# Locating the peak rate of a two-gate trap signal

For a single trap level with emission rate $e$, fast carrier transit and no recapture, the charge collected between gates at $t_1=1$ ms and $t_2=5$ ms is $S=Q_0(e^{-et_1}-e^{-et_2})$, where $Q_0$ is the charge after complete emptying. At fixed $Q_0$, its derivative factorizes as

$$\frac{dS}{de}=Q_0e^{-et_2}\left[t_2-t_1e^{e(t_2-t_1)}\right].$$

The positive prefactor cannot move the zero, but it reshapes the curve around it. Newton iteration from the same starting rate, 900 s$^{-1}$, makes the difference visible (Fig. 1).

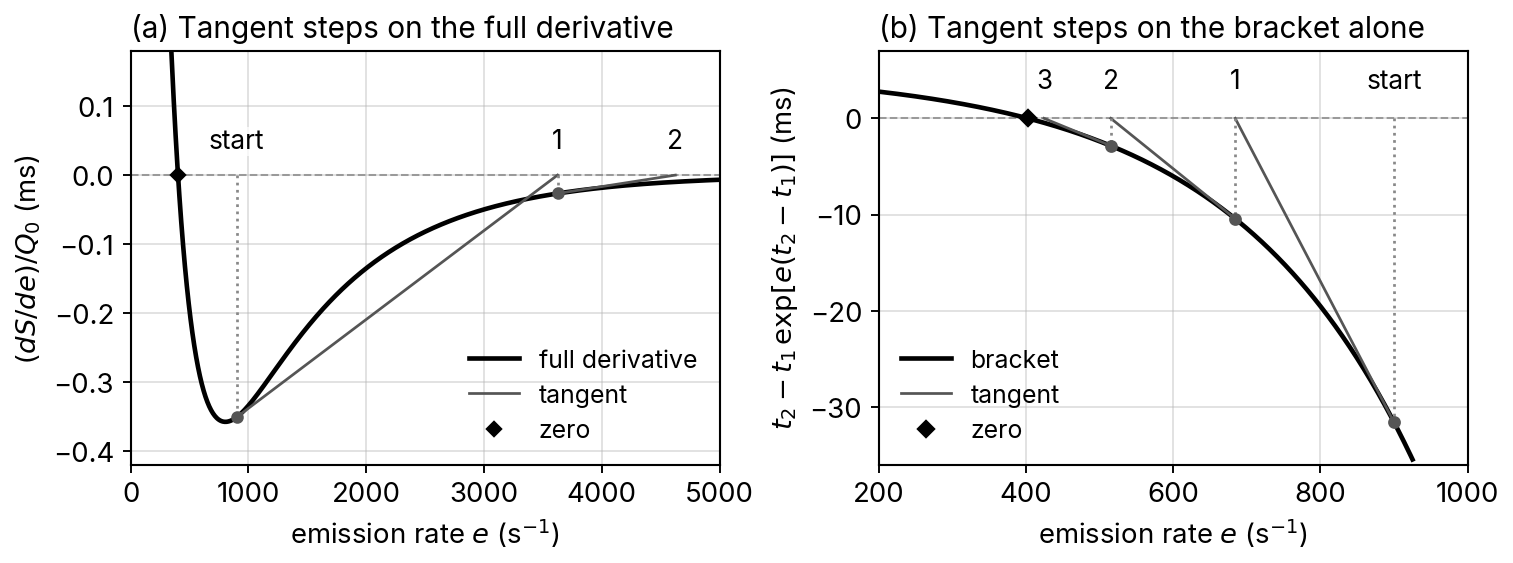

**Figure 1.** Newton iteration for the rate that maximizes $S$, calculated for the single-level model. (a) Full derivative, divided by $Q_0$. (b) Bracket alone. Diamonds mark the common zero; numbers mark successive tangent intercepts. The rate axes differ in range.

In Fig. 1a the start lies just to the right of the minimum, where the curve is negative but rising, so the tangent leads away from the diamond. The minimum falls at exactly twice the peak rate, since $d^2S/de^2=0$ requires $e^{e(t_2-t_1)}=(t_2/t_1)^2$. Every start beyond it escapes to higher rates. The spacing between intercepts 1 and 2 gives the stride of this escape: in the tail only $-t_1e^{-et_1}$ survives, and each Newton step has length $1/t_1$. The iteration is then measuring the decay of the signal at the first gate, not approaching its maximum.

The bracket in Fig. 1b falls monotonically and is concave. Its tangents therefore lie above the curve, and the intercepts approach the diamond from the right without crossing it. A start on the left would overshoot once and then follow the same course. Removing the prefactor thus preserves the maximum while turning a search that depends on its starting point into one that converges from any rate.